# Square-root advance of cleaning into a coated slot

**Student:** A slot lies behind a ceramic liner, with oxide on both of its faces. Fluorine atoms enter at the mouth and clean it from there inward. I would expect a front that moves at constant speed, since the mouth density is constant. Why should the cleaned depth grow as a square root of time?

**Lecturer:** Because each atom must cross the part that is already clean, and that part gets longer. The claim is

$$L^2=\frac{D\,n_0\,w\,t}{s\,N\,h}.$$

Here $L$ is the cleaned depth at time $t$, measured from the mouth at $x=0$. The gap between the bare faces is $w$, and each face starts with a film of thickness $h\ll w$. The density of fluorine atoms at the mouth is held at $n_0$. The film contains $N$ formula units per volume, and removing one of them consumes $s$ atoms. The diffusivity $D$ is defined by the flux per open cross-section, $J=-D\,\partial n/\partial x$.

**Student:** What is $s$ for the oxide?

**Lecturer:** We take the net reaction

$$\mathrm{SiO_2+4\,F\rightarrow SiF_4+O_2},$$

which gives $s=4$. The other common premises are these:

- The slot is long, and its breadth is large compared with $w$, so we count everything per unit breadth.
- The density $n(x,t)$ is uniform across the gap, and $D$ is constant.
- Bulk gas flow is set to zero, and the products do not redeposit.
- Atoms do not recombine on the liner or in the gas. The film is their one sink.

## First derivation: flux to a moving front

**Lecturer:** Transport-limited means that the film takes up atoms so readily that their density falls to zero at the front. Behind the front both faces are bare, and ahead of it both films are intact. Suppose also that the gas profile is steady for the momentary value of $L$. What equation holds in the clean part?

**Student:** There is no sink there and no storage, so

$$\frac{d^2n}{dx^2}=0,\qquad n(0)=n_0,\qquad n(L)=0.$$

The solution is a straight line:

$$n(x)=n_0\left(1-\frac{x}{L}\right),\qquad J=\frac{D\,n_0}{L}.$$

**Lecturer:** The open cross-section per unit breadth is $w$, so $D n_0 w/L$ atoms arrive at the front per unit time and breadth. Now count what they remove.

**Student:** An advance $dL$ removes a film volume $h\,dL$ per unit breadth. That needs $sNh\,dL$ atoms.

**Lecturer:** On one face. There are two, so the demand is $2sNh\,dL$. The balance is

$$2sNh\,\frac{dL}{dt}=\frac{D\,n_0\,w}{L}.$$

**Student:** Then your formula should have a 2 in its denominator. It has none.

**Lecturer:** Integrate before you judge. Multiply by $L$ and start from $L=0$ at $t=0$:

$$2sNh\int_0^L L'\,dL'=D\,n_0\,w\int_0^t dt'.$$

The left side is $2sNh\cdot L^2/2=sNhL^2$. The 2 from the two faces cancels the 2 from the integral, and

$$L^2=\frac{D\,n_0\,w\,t}{sNh}.$$

If one face alone were coated, the demand would be $sNh\,dL$, and $L^2$ would be twice as large at the same time.

**Student:** You called the profile steady although the front moves. As $L$ grows, the clean part also has to be filled with gas. Where are those atoms in the balance?

**Lecturer:** They were left out, so let us estimate them from the solution. The straight profile holds $w n_0L/2$ atoms per unit breadth. Its rate of increase is $(wn_0/2)\,dL/dt$, while the film consumes $2sNh\,dL/dt$. The ratio of storage to consumption is therefore

$$\frac{n_0w}{4sNh}=\frac{\varepsilon}{2},\qquad \varepsilon=\frac{n_0w}{2sNh}.$$

The parameter $\varepsilon$ compares the atoms in a slot filled at density $n_0$ with the atoms that its films demand. The steady profile is consistent when $\varepsilon\ll1$.

## Second derivation: a balance weighted by depth

**Student:** The first route rests on a profile that you assumed to be steady. Can you get the law without solving for any profile?

**Lecturer:** Yes. We drop the steady state and, for the moment, the sharp front as well. Let $r(x,t)$ be the thickness already removed from each face, with $0\le r\le h$. At $t=0$ the slot contains no atoms and $r=0$. Fluorine atoms are either in the gas or spent on the film, so per unit length and breadth

$$\frac{\partial}{\partial t}\left(wn+2sNr\right)=Dw\,\frac{\partial^2n}{\partial x^2}.$$

**Student:** Two unknown functions and one equation. You still need a rate law for the film.

**Lecturer:** Not for the quantity we want. Multiply by $x$ and integrate over the slot, which we treat as reaching to infinity. Integration by parts gives for the right side

$$Dw\int_0^\infty x\,\frac{\partial^2n}{\partial x^2}\,dx
=Dw\left[x\,\frac{\partial n}{\partial x}-n\right]_0^\infty=Dw\,n_0.$$

At the far end $n$ and $x\,\partial n/\partial x$ vanish. At the mouth the first term vanishes because $x=0$, and the second leaves $+n_0$.

**Student:** So the right side is a constant, whatever the profile looks like inside.

**Lecturer:** That is the purpose of the weight $x$. Integrating over time from the empty, fully coated slot yields

$$w\int_0^\infty x\,n\,dx+2sN\int_0^\infty x\,r\,dx=D\,w\,n_0\,t.$$

No rate law has entered. Now apply the transport limit: $r=h$ for $x<L$, while $r=0$ and $n=0$ for $x>L$. The film term becomes

$$2sN\int_0^L x\,h\,dx=sNhL^2.$$

**Student:** The gas term is still there, and you said you would not solve for the profile.

**Lecturer:** A bound is enough. The mouth supplies atoms at density $n_0$, the slot starts empty, and the film removes atoms. By the maximum principle for diffusion, $0\le n\le n_0$. Hence

$$0\le w\int_0^L x\,n\,dx\le \frac{wn_0L^2}{2}=\varepsilon\,sNhL^2.$$

Putting both limits into the balance gives

$$\frac{1}{1+\varepsilon}\,\frac{Dn_0wt}{sNh}\;\le\;L^2\;\le\;\frac{Dn_0wt}{sNh}.$$

For $\varepsilon\to0$ the two bounds meet, and the law follows again.

**Student:** Here the two faces entered through $2sNr$, and the half came from $\int x\,dx$. In the first route the half came from integrating over the history of the front.

**Lecturer:** Yes. The first route finds a flux, then a speed, then a depth. The second goes from the total balance to the depth, and needs neither the flux at the front nor its speed.

## A film that reacts at a finite rate

**Student:** I still distrust the sharp front. Suppose the oxide reacts slowly. Atoms will then pass the edge of the clean part and attack film further in.

**Lecturer:** Let us work that case out with a definite rate law. As long as film remains, each face consumes $kn$ atoms per area and time, with a constant $k$. We take the gas as steady again. In the coated part

$$Dw\,\frac{d^2n}{dx^2}=2kn,$$

so the density decays over the length

$$\ell=\sqrt{\frac{Dw}{2k}}.$$

Let $L$ now mark the edge of the fully clean part. Ahead of it, $n=n_L e^{-(x-L)/\ell}$. Behind it, the profile is a straight line from $n_0$ to $n_L$. Equal slopes at the edge require

$$\frac{n_0-n_L}{L}=\frac{n_L}{\ell}\quad\Rightarrow\quad n_L=\frac{n_0\,\ell}{L+\ell}.$$

**Student:** And the film ahead of the edge is partly eaten.

**Lecturer:** Before the mouth is clear, the gas profile is $n_0e^{-x/\ell}$, and the film at the mouth lasts until

$$t_0=\frac{sNh}{kn_0}.$$

At that moment $r=h\,e^{-x/\ell}$. Afterwards, try the same shape shifted with the edge, $r=h\,e^{-(x-L)/\ell}$. Its rate of change must match the attack, $sN\,\partial r/\partial t=kn$. The exponentials cancel:

$$\frac{sNh}{\ell}\,\frac{dL}{dt}=\frac{k\,n_0\,\ell}{L+\ell}.$$

With $k\ell^2=Dw/2$ this reads

$$\frac{dL}{dt}=\frac{Dn_0w}{2sNh\,(L+\ell)}.$$

Integrate from $L=0$ at $t_0$, and use $Dn_0wt_0/(sNh)=2\ell^2$. The result for $t\ge t_0$ is

$$(L+\ell)^2+\ell^2=\frac{Dn_0wt}{sNh}.$$

**Student:** So for $\ell\ll L$ the square-root law returns. Does the weighted balance agree, since it claimed to need no rate law?

**Lecturer:** Compute its film term for this shape:

$$\frac{2}{h}\int_0^\infty x\,r\,dx=L^2+2\int_L^\infty x\,e^{-(x-L)/\ell}\,dx=L^2+2L\ell+2\ell^2.$$

This equals $(L+\ell)^2+\ell^2$. With gas storage dropped, the balance sets the same quantity equal to $Dn_0wt/(sNh)$. The two routes agree for the diffuse front too.

## Numbers for a model slot

**Student:** Give me a case in which I can see whether these conditions hold.

**Lecturer:** Take a gap of 0.5 mm, a film of 200 nm on each face, and a cleaning time of 1200 s. The mouth density is set to 2 × 10¹⁵ cm⁻³. For the model we assume a diffusivity of 300 cm²/s, a film density of 2 × 10²² formula units per cm³, and a surface rate coefficient $k$ of 200 cm/s. The results belong to this model slot.

| Quantity | Value |
|---|---|
| $Dn_0w/(sNh)$ | 0.0187 cm²/s |
| Depth from the square-root law | 4.74 cm |
| Storage parameter $\varepsilon$ | 3.13 × 10⁻⁵ |
| Decay length $\ell$ | 0.194 cm |
| Time $t_0$ to clear the mouth | 4 s |
| Clean depth with finite $k$ | 4.55 cm |

**Student:** Then the law overstates the fully clean depth by 4.3 percent in this model, and the cause is the finite reaction rate.

**Lecturer:** Yes. The storage bound permits a relative change of at most $\varepsilon$ in $Dn_0wt/(sNhL^2)$ for a sharp front, which is far below that difference. The condition to watch in this slot is $\ell\ll L$.

The smaller $k$ is, the later the clean edge leaves the mouth and the further it stays behind the square-root law. The curves give the fully clean depth against time for the sharp front and for three values of $k$, with the gap at 0.5 mm, the film at 200 nm on each face, and the mouth density, diffusivity and film density also as in the model slot.

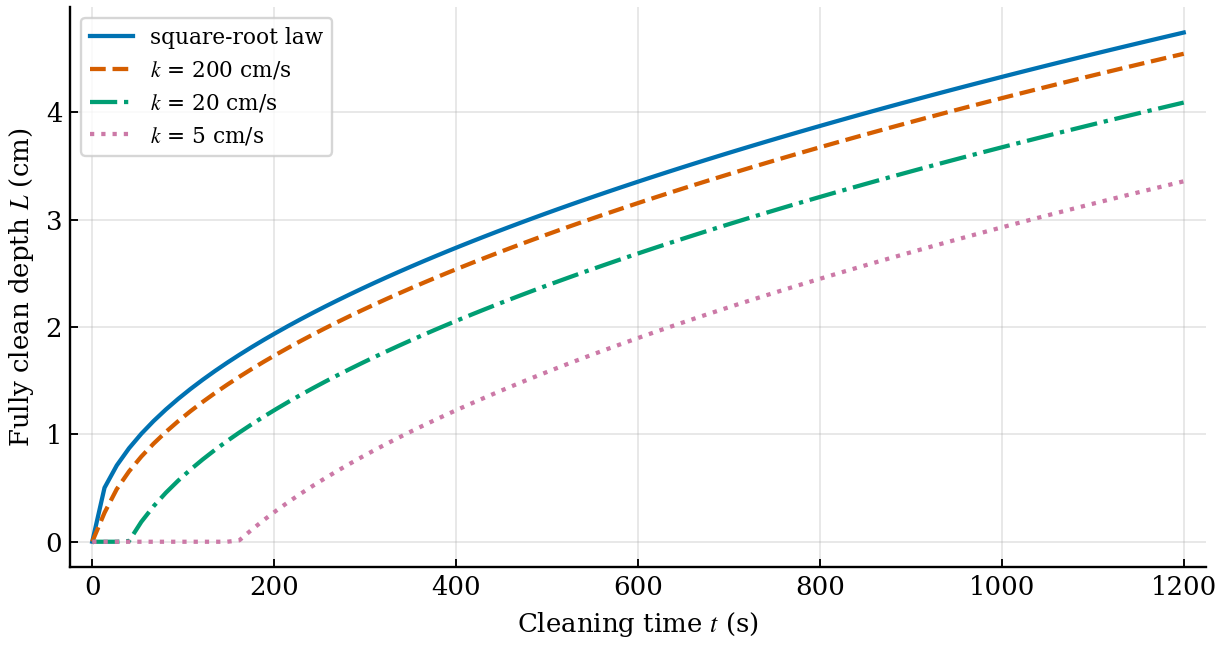

**Student:** What if I want twice the depth?

**Lecturer:** Under the square-root law, $t=sNhL^2/(Dn_0w)$, so twice the depth takes four times as long. The speed is $dL/dt=L/(2t)$, which at the end of this clean is 0.0198 mm/s.

**Student:** And if the film is half as thick?

**Lecturer:** Then the time to a given depth is halved, since $h$ enters $t$ to the first power. At a given time, the depth grows by a factor $\sqrt2$.

## What each route assumes

**Student:** Let me separate the premises. Both routes use one-dimensional diffusion with constant $D$, a fixed $n_0$, no bulk flow and no recombination. Both also treat the gap as $w$ everywhere, which uses $h\ll w$.

**Lecturer:** Correct. Uniform density across the gap can be checked for the finite-rate film. Each face draws a flux $kn$, so the slope at the face is $kn/D$. For a parabola across the gap, the drop from the middle to the face is $(kn/D)(w/4)$. Relative to $n$ this is $kw/(4D)$, or 0.0083 in our slot.

**Student:** Then the first route adds these premises:

- The gas profile is steady at each moment, which requires $\varepsilon\ll1$.
- The front is sharp and the density there is zero, which for the linear rate law requires $\ell\ll L$.
- The film thickness is the same at every depth. Otherwise $h$ could not leave the integral over $L'$.

**Lecturer:** And the second route adds these:

- The slot starts without fluorine atoms and with intact films.
- The slot reaches so far that $n$ and $x\,\partial n/\partial x$ vanish at its far end.
- The front is sharp, but this enters at the last step, when the film integral is turned into $L^2$.
- The film thickness is uniform, so that this integral equals $hL^2/2$.
- Gas storage is kept until the end and then bounded. The law itself is the limit $\varepsilon\to0$.

**Student:** Where would recombination on the liner enter?

**Lecturer:** Let each face destroy $\kappa n$ atoms per area and time, with $\kappa>0$. In the first route, the clean part would obey $Dw\,d^2n/dx^2=2\kappa n$, and the straight profile would be lost. In the second, the left side of the weighted balance would gain the positive term

$$2\kappa\int_0^t\!\int_0^\infty x\,n\,dx\,dt'.$$

The right side would stay $Dwn_0t$, so less would remain for the film and gas terms together. With $\kappa=0$ and $\varepsilon\to0$, the whole right side goes into the film term $sNhL^2$, and the square-root law stands.